# Diamond-lattice $sp^3$ levels at Γ and X, and the parameters they determine

## Premises

The diamond lattice consists of two face-centred cubic sublattices, A and B, of identical atoms. With cubic lattice constant $a$, each A atom has four B neighbours at $\mathbf d=(a/4)\boldsymbol\tau$, where

$$\boldsymbol\tau=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

The results below hold under four premises.

1. Each atom carries the real orbitals $s,p_x,p_y,p_z$, with the positive lobe of each $p$ orbital along its positive axis. All orbitals are orthonormal.
2. The on-site Hamiltonian is diagonal, with energies $E_s$ and $E_p$.
3. Hopping is restricted to nearest neighbours and has two-centre form. The operator for a bond is unchanged by rotation about the bond, by reflection in a plane containing it, and by spatial inversion through its midpoint.
4. Spin–orbit coupling is omitted, so each band holds two electrons per primitive cell.

The wave vectors needed are $\Gamma=\mathbf 0$, $X=(2\pi/a)(1,0,0)$, $W=(2\pi/a)(1,\tfrac12,0)$ and $L=(\pi/a)(1,1,1)$.

## Problem 1. One bond

Let $\mathbf n$ be the unit vector from an A atom to a B neighbour. On both atoms let $p_\parallel$ point along $+\mathbf n$ and $p_\perp$ along a common direction normal to $\mathbf n$. The four Slater–Koster integrals are

$$V_{ss\sigma}=\langle s_A|H|s_B\rangle,\qquad V_{sp\sigma}=\langle s_A|H|p_{\parallel B}\rangle,$$

$$V_{pp\sigma}=\langle p_{\parallel A}|H|p_{\parallel B}\rangle,\qquad V_{pp\pi}=\langle p_{\perp A}|H|p_{\perp B}\rangle.$$

Express the elements $h_{\mu\nu}=\langle\mu_A|H|\nu_B\rangle$ between the Cartesian orbitals through these integrals.

**Solution.** Reflection in planes containing the bond shows that a $p_\perp$ orbital couples neither to $s$, nor to $p_\parallel$, nor to the $p_\perp$ orbital at right angles to it.

The $p$ orbitals transform as vector components. For $\alpha=x,y,z$, the orbital $p_\alpha$ therefore contains $n_\alpha p_\parallel$ and a transverse part along $\mathbf e_\alpha-n_\alpha\mathbf n$, where $\mathbf e_\alpha$ is the unit vector of the axis. The transverse vectors of $p_\alpha$ and $p_\beta$ have the scalar product $\delta_{\alpha\beta}-n_\alpha n_\beta$.

> **Predict.** Does the $s$–$p$ element keep its sign when the $p$ orbital is on A and the $s$ orbital on B?

It changes sign. Spatial inversion through the midpoint sends $s_A\leftrightarrow s_B$ and $p_A\leftrightarrow-p_B$, so $\langle p_{\parallel A}|H|s_B\rangle=-V_{sp\sigma}$. Collecting the parts gives

$$h_{ss}=V_{ss\sigma},\qquad h_{s\alpha}=-h_{\alpha s}=n_\alpha V_{sp\sigma},$$

$$h_{\alpha\beta}=n_\alpha n_\beta(V_{pp\sigma}-V_{pp\pi})+\delta_{\alpha\beta}V_{pp\pi}.\tag{1}$$

## Problem 2. Four bonds

Form Bloch sums in which each orbital carries the phase $e^{i\mathbf k\cdot\mathbf r}$ of its own atomic position $\mathbf r$. Find the Hamiltonian in the basis $s,p_x,p_y,p_z$ on A, followed by the same orbitals on B.

**Solution.** Every bond joins A to B, so

$$H(\mathbf k)=\begin{pmatrix}D&T\\T^\dagger&D\end{pmatrix},\qquad T=\sum_{\boldsymbol\tau}e^{i\mathbf k\cdot\mathbf d}\,h,$$

where $D=\mathrm{diag}(E_s,E_p,E_p,E_p)$ and $h$ is evaluated at $\mathbf n=\boldsymbol\tau/\sqrt3$.

> **Predict.** The matrix $T$ has sixteen entries. How many different sums of phases occur in them?

Four occur. Each bond has $\tau_\alpha^2=1$ and $\tau_x\tau_y\tau_z=1$, so $\tau_x\tau_y=\tau_z$, and likewise cyclically. Every weight in (1) is then proportional to $1$, $\tau_x$, $\tau_y$ or $\tau_z$. Define

$$g_0=\tfrac14\sum_{\boldsymbol\tau}e^{i\mathbf k\cdot\mathbf d},\qquad g_\alpha=\tfrac14\sum_{\boldsymbol\tau}\tau_\alpha e^{i\mathbf k\cdot\mathbf d}.$$

With $C_\alpha=\cos(k_\alpha a/4)$ and $S_\alpha=\sin(k_\alpha a/4)$, the phase is the product $\prod_\alpha(C_\alpha+i\tau_\alpha S_\alpha)$. Expand it and use the fact that each $\tau_\alpha$ sums to zero over the four bonds:

$$\begin{aligned}g_0&=C_xC_yC_z-iS_xS_yS_z,&g_x&=-C_xS_yS_z+iS_xC_yC_z,\\g_y&=-S_xC_yS_z+iC_xS_yC_z,&g_z&=-S_xS_yC_z+iC_xC_yS_z.\end{aligned}\tag{2}$$

The four bonds supply a factor 4, and each direction cosine supplies $1/\sqrt3$. The integrals therefore enter in the combinations

$$\begin{aligned}V_{ss}&=4V_{ss\sigma},&V_{xx}&=\tfrac43(V_{pp\sigma}+2V_{pp\pi}),\\V_{sp}&=\tfrac{4}{\sqrt3}V_{sp\sigma},&V_{xy}&=\tfrac43(V_{pp\sigma}-V_{pp\pi}),\end{aligned}\tag{3}$$

and the hopping block is

$$T=\begin{pmatrix}V_{ss}g_0&V_{sp}g_x&V_{sp}g_y&V_{sp}g_z\\-V_{sp}g_x&V_{xx}g_0&V_{xy}g_z&V_{xy}g_y\\-V_{sp}g_y&V_{xy}g_z&V_{xx}g_0&V_{xy}g_x\\-V_{sp}g_z&V_{xy}g_y&V_{xy}g_x&V_{xx}g_0\end{pmatrix}.\tag{4}$$

## Problem 3. The levels at Γ

Find the levels at Γ, their degeneracies and their parities about a bond midpoint. Then take $V_{ss}<0<V_{xx}$ and four valence electrons per atom, and decide whether the fourth and fifth bands are separated at Γ.

**Solution.** At $\mathbf k=\mathbf 0$, (2) gives $g_0=1$ and $g_x=g_y=g_z=0$, so $T=\mathrm{diag}(V_{ss},V_{xx},V_{xx},V_{xx})$. Each orbital couples to its own counterpart on the other sublattice. The eigenstates are the sums and differences of these pairs.

> **Predict.** The sum $s_A+s_B$ is even under spatial inversion. Is $p_A+p_B$ even as well?

It is odd, because spatial inversion reverses a $p$ orbital while moving it to the other atom. With a superscript for the parity, the levels are

| Label | Unnormalised state | Energy | Degeneracy |
|---|---|---|---|
| $\Gamma_s^+$ | $s_A+s_B$ | $E_s+V_{ss}$ | 1 |
| $\Gamma_s^-$ | $s_A-s_B$ | $E_s-V_{ss}$ | 1 |
| $\Gamma_p^+$ | $p_{\alpha A}-p_{\alpha B}$ | $E_p-V_{xx}$ | 3 |
| $\Gamma_p^-$ | $p_{\alpha A}+p_{\alpha B}$ | $E_p+V_{xx}$ | 3 |

Each label also stands for its energy. For $V_{ss}<0<V_{xx}$, the even level is the lower, bonding member of each pair. Define

$$E_0=\Gamma_s^--\Gamma_p^+=(V_{xx}-V_{ss})-(E_p-E_s).\tag{5}$$

The order is called *normal* for $E_0>0$ and *inverted* for $E_0<0$.

Eight electrons per cell correspond to four bands. In the normal order, provided $\Gamma_s^+<\Gamma_p^+$, the four lowest states are $\Gamma_s^+$ and the whole $\Gamma_p^+$ triplet. The fifth lies above them by the smaller of $E_0$ and $2V_{xx}$.

In the inverted order the sequence is $\Gamma_s^+<\Gamma_s^-<\Gamma_p^+<\Gamma_p^-$. The triplet now supplies bands three, four and five, so the fourth and fifth bands touch at Γ.

## Problem 4. The levels at X

Find the eight eigenvalues at X.

**Solution.** Here $C_x=0$, $S_x=1$, $C_y=C_z=1$ and $S_y=S_z=0$. Thus $g_x=i$, and the other three sums vanish.

> **Predict.** Which of the four combinations in (3) can appear in the X levels?

The combinations $V_{ss}$ and $V_{xx}$ multiply $g_0$ and drop out, leaving $V_{sp}$ and $V_{xy}$, the two that were absent at Γ. By (4), the basis falls into four pairs:

- $(s_A,p_{xB})$, coupled by $iV_{sp}$;
- $(p_{xA},s_B)$, coupled by $-iV_{sp}$;
- $(p_{yA},p_{zB})$ and $(p_{zA},p_{yB})$, each coupled by $iV_{xy}$.

A pair with on-site energies $\varepsilon_1,\varepsilon_2$ and coupling $z$ has the secular equation $(\varepsilon_1-E)(\varepsilon_2-E)=|z|^2$. The first two pairs both give

$$(E_s-E)(E_p-E)=V_{sp}^2,\tag{6}$$

and the last two both give $(E_p-E)^2=V_{xy}^2$. There are consequently four levels, each occurring twice:

$$X_{sp}^{\mathrm{hi,lo}}=\frac{E_s+E_p}{2}\pm\sqrt{\frac{(E_p-E_s)^2}{4}+V_{sp}^2},\qquad X_p^{\mathrm{hi,lo}}=E_p\pm|V_{xy}|.\tag{7}$$

## Problem 5. From X to W

Find the bands on the line $\mathbf k=(2\pi/a)(1,\eta,0)$ with $0\le\eta\le\tfrac12$.

**Solution.** Put $\theta=\pi\eta/2$. Equation (2) gives $g_0=g_y=0$, $g_x=i\cos\theta$ and $g_z=-\sin\theta$. The Hamiltonian splits into two groups of four orbitals. In the first, $(s_A,p_{yA})$ couple to $(p_{xB},p_{zB})$ through a block $M_1$ of $T$. In the second, $(p_{xA},p_{zA})$ couple to $(s_B,p_{yB})$ through a block $M_2$. Reading the entries from (4),

$$M_1=\begin{pmatrix}V_{sp}&0\\0&V_{xy}\end{pmatrix}U,\qquad M_2=U\begin{pmatrix}-V_{sp}&0\\0&V_{xy}\end{pmatrix},$$

$$U=\begin{pmatrix}i\cos\theta&-\sin\theta\\-\sin\theta&i\cos\theta\end{pmatrix}.$$

> **Predict.** All dependence on $\theta$ sits in $U$. Work out $UU^\dagger$. Can the energies depend on $\theta$?

They cannot. The diagonal entries of $UU^\dagger$ are $\cos^2\theta+\sin^2\theta=1$ and the off-diagonal entries cancel, so $U$ is unitary. In both groups it acts on a pair $(p_x,p_z)$, whose on-site block is $E_p$ times the unit matrix. A unitary change of basis within that pair removes $U$ from the coupling and leaves the on-site block unchanged.

What remains is two $s$–$p$ pairs with coupling of magnitude $|V_{sp}|$ and two $p$–$p$ pairs with coupling of magnitude $|V_{xy}|$, as in Problem 4. **All bands are flat along X–W**, at the energies (7), whatever the six parameters are. A band structure with different levels at X and W therefore cannot be reproduced under the four premises.

## Problem 6. From levels to parameters

Suppose the four Γ levels and the two lower X levels are given with their labels. Recover the on-site energies and the two-centre integrals, and find the constraints on the upper X levels.

**Solution.** Half-sums and half-differences of the Γ levels give

$$\begin{aligned}E_s&=\tfrac12(\Gamma_s^++\Gamma_s^-),&V_{ss}&=\tfrac12(\Gamma_s^+-\Gamma_s^-),\\E_p&=\tfrac12(\Gamma_p^-+\Gamma_p^+),&V_{xx}&=\tfrac12(\Gamma_p^--\Gamma_p^+).\end{aligned}\tag{8}$$

These relations use the parity and orbital character of each level and make no reference to its rank in energy. They hold for the normal and the inverted order alike.

> **Predict.** Which earlier equation yields $V_{sp}$ without any need to undo the square root in (7)?

The secular equation (6) does, since $X_{sp}^{\mathrm{lo}}$ is one of its roots. Together with the second part of (7), it gives

$$|V_{sp}|=\sqrt{(E_s-X_{sp}^{\mathrm{lo}})(E_p-X_{sp}^{\mathrm{lo}})},\qquad|V_{xy}|=E_p-X_p^{\mathrm{lo}}.\tag{9}$$

The data are admissible when $X_{sp}^{\mathrm{lo}}\le\min(E_s,E_p)$ and $X_p^{\mathrm{lo}}\le E_p$. The first condition makes $V_{sp}$ real and makes the given level the lower root of (6). The second makes $|V_{xy}|$ non-negative.

Once the signs of $V_{sp}$ and $V_{xy}$ are chosen, the linear relations (3) invert to

$$\begin{aligned}V_{ss\sigma}&=\tfrac14V_{ss},&V_{pp\sigma}&=\tfrac14(V_{xx}+2V_{xy}),\\V_{sp\sigma}&=\tfrac{\sqrt3}{4}V_{sp},&V_{pp\pi}&=\tfrac14(V_{xx}-V_{xy}).\end{aligned}\tag{10}$$

Eight levels depend on six parameters, which leaves two constraints. Adding the upper and lower levels in (7) gives them:

$$X_{sp}^{\mathrm{hi}}+X_{sp}^{\mathrm{lo}}=E_s+E_p,\qquad X_p^{\mathrm{hi}}+X_p^{\mathrm{lo}}=2E_p.\tag{11}$$

## Problem 7. The two open signs

Equation (9) fixes two magnitudes. Decide whether either sign affects the band energies.

**Solution.** Replace $s$ by $-s$ on every atom. In (4) the first row and the first column are each multiplied by $-1$. This reverses $V_{sp}$ and leaves every other parameter unchanged. A change of basis preserves the eigenvalues, so the sign of $V_{sp}$ is a convention, and we take $V_{sp}\ge0$.

> **Predict.** The sign of $V_{xy}$ drops out at Γ, at X and along X–W. Does it drop out everywhere?

The point L shows that it does not. There all $C_\alpha$ and $S_\alpha$ equal $1/\sqrt2$, so $g_x=g_y=g_z=-g_0$ and $|g_0|=\tfrac12$. Take a combination of $p$ orbitals whose three coefficients sum to zero. By (4) it does not couple to $s$, and $T$ multiplies it by $g_0(V_{xx}+V_{xy})$. Two independent combinations of this kind exist, giving the doubly degenerate levels

$$L^{\mathrm{hi,lo}}=E_p\pm\tfrac12|V_{xx}+V_{xy}|.\tag{12}$$

When $V_{xx}$ and $V_{xy}$ are both nonzero, reversing $V_{xy}$ shifts these levels. Its sign is thus a further premise, and we adopt $V_{xy}>0$, which by (3) means $V_{pp\sigma}>V_{pp\pi}$. With these two signs fixed, (8)–(10) determine all six parameters uniquely.

## Problem 8. Leaving Γ

For $\mathbf k=(k,0,0)$ put $\phi=ka/4$. Taking $V_{ss}<0<V_{xx}$ and $E_0\ne0$, expand the bands that start from $\Gamma_p^+$ and $\Gamma_s^-$ in the form $E=E(\Gamma)+\kappa\phi^2+O(\phi^4)$.

**Solution.** On this line $g_0=\cos\phi$, $g_x=i\sin\phi$ and $g_y=g_z=0$. The orbitals $p_y,p_z$ decouple from $s,p_x$.

The combinations $p_y\pm p_z$ diagonalise their part of $T$, with values $V_{xx}\cos\phi\pm iV_{xy}\sin\phi$. Two of the three bands from $\Gamma_p^+$ therefore share the energy

$$E=E_p-\sqrt{V_{xx}^2\cos^2\phi+V_{xy}^2\sin^2\phi},$$

whose expansion gives

$$\kappa_{yz}=-\frac{V_{xy}^2-V_{xx}^2}{2V_{xx}}.\tag{13}$$

The $(s,p_x)$ part of $T$ is Hermitian on this line, so states with equal amplitudes on A and B decouple from states with opposite amplitudes. The latter include $\Gamma_s^-$ and the third member of $\Gamma_p^+$, and their matrix is

$$\begin{pmatrix}E_s-V_{ss}\cos\phi&-iV_{sp}\sin\phi\\iV_{sp}\sin\phi&E_p-V_{xx}\cos\phi\end{pmatrix}.$$

> **Predict.** Two coupled levels repel. Which way is the $p_x$ band pushed when the order is inverted?

It is pushed upward, because its partner $\Gamma_s^-$ lies below it. Second-order perturbation theory shifts the $p_x$ band by $-V_{sp}^2\phi^2/E_0$ and the $s$ band by the opposite amount. Adding the expansion of the diagonal entries gives

$$\kappa_x=\frac{V_{xx}}{2}-\frac{V_{sp}^2}{E_0},\qquad\kappa_s=\frac{V_{ss}}{2}+\frac{V_{sp}^2}{E_0}.\tag{14}$$

For $E_0<0$ it follows that $\kappa_x>0$ and $\kappa_s<0$. For $0<E_0<2V_{sp}^2/V_{xx}$ the $p_x$ band curves downward instead. Defining a signed effective mass along this axis by $\kappa\phi^2=\hbar^2k^2/(2m^*)$ gives

$$m^*=\frac{8\hbar^2}{\kappa a^2}.\tag{15}$$

## Problem 9. A model of grey tin

Model grey tin as a diamond lattice with four valence electrons per atom and inverted order at Γ. Put the zero of energy at $\Gamma_p^+$. Take an assumed lattice constant of 0.65 nm and the assumed levels below. Every result drawn from them belongs to the model and is no statement about the real material.

| Level | Assumed energy (eV) |
|---|---|
| $\Gamma_s^+$ | −11 |
| $\Gamma_s^-$ | −0.4 |
| $\Gamma_p^-$ | 2.4 |
| $X_{sp}^{\mathrm{lo}}$ | −8 |
| $X_p^{\mathrm{lo}}$ | −2.8 |

(a) Find the six parameters. (b) Find the levels at X and W, and the lower level (12) at L. (c) Describe the bands near the zero of energy along Γ–X. (d) Find the common factor on all four two-centre integrals that removes the inverted order at fixed $E_s$ and $E_p$.

**Solution.** (a) Equation (8) gives $E_s=$ -5.70 eV, $E_p=$ 1.20 eV, $V_{ss}=$ -5.30 eV and $V_{xx}=$ 1.20 eV.

The level $X_{sp}^{\mathrm{lo}}$ lies below both on-site energies, and $X_p^{\mathrm{lo}}$ lies below $E_p$, so the data are admissible. With the signs of Problem 7, (9) gives $V_{sp}=$ 4.60 eV and $V_{xy}=$ 4.00 eV. Equation (10) then yields

| Integral | Value (eV) |
|---|---|
| $V_{ss\sigma}$ | -1.325 |
| $V_{sp\sigma}$ | 1.992 |
| $V_{pp\sigma}$ | 2.300 |
| $V_{pp\pi}$ | -0.700 |

(b) The sum rules (11) place the upper X levels at $X_{sp}^{\mathrm{hi}}=$ 3.50 eV and $X_p^{\mathrm{hi}}=$ 5.20 eV. By Problem 5, the levels at W equal the four at X, each doubly degenerate.

Equation (12) gives $L^{\mathrm{lo}}=$ -1.40 eV. The opposite sign of $V_{xy}$ would reproduce all the assumed levels but move this one to -0.20 eV.

(c) Here $E_0=$ -0.40 eV.

> **Predict.** Does the model have a gap of width $|E_0|$ above its fourth band?

It has no gap there. By Problem 3, $\Gamma_s^-$ belongs to the second band, while the fourth and fifth bands meet in $\Gamma_p^+$. Equations (13)–(15) give the following curvatures and masses, with $m_e$ the free-electron mass.

| Band | Starts from | $\kappa$ (eV) | $m^*/m_e$ |
|---|---|---|---|
| 5 ($p_x$) | $\Gamma_p^+$ | 53.5 | 0.0270 |
| 3 and 4 ($p_y,p_z$) | $\Gamma_p^+$ | −6.07 | −0.238 |
| 2 ($s$) | $\Gamma_s^-$ | −55.5 | −0.0260 |

Along Γ–X, one light band rises from the point of contact and two heavier bands fall from it. The $s$ band starts $|E_0|$ lower and also curves downward.

The fifth band meets the third and fourth at Γ with no gap, as the plot of the unexpanded energies of Problem 8 shows for the parameters of (a) and $a=$ 0.65 nm. The two light bands follow the parabolas given by (14) only while their coupling $V_{sp}\sin\phi$ is small compared with $|E_0|=$ 0.40 eV. Farther out they become nearly straight, so their masses in the table apply only close to Γ.

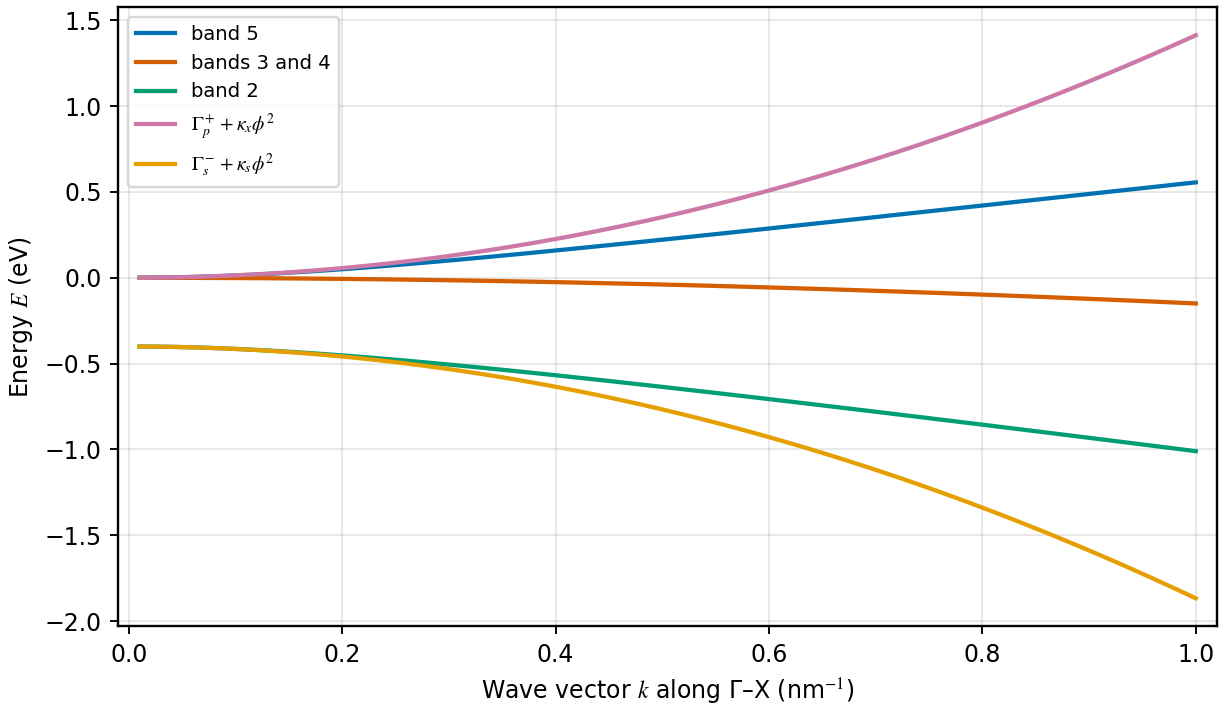

(d) A common factor $\lambda$ multiplies $V_{xx}-V_{ss}$ in (5) and leaves $E_p-E_s$ unchanged. The difference $E_0$ therefore vanishes at

$$\lambda_c=\frac{E_p-E_s}{V_{xx}-V_{ss}}.$$

The model is inverted because its hopping combination $V_{xx}-V_{ss}=$ 6.50 eV falls short of its on-site separation $E_p-E_s=$ 6.90 eV. At $\lambda_c=$ 1.062, the singlet $\Gamma_s^-$ and the triplet $\Gamma_p^+$ merge into a fourfold level. Strengthening all four integrals by more than 6.2 percent gives the normal order and separates the fourth and fifth bands at Γ.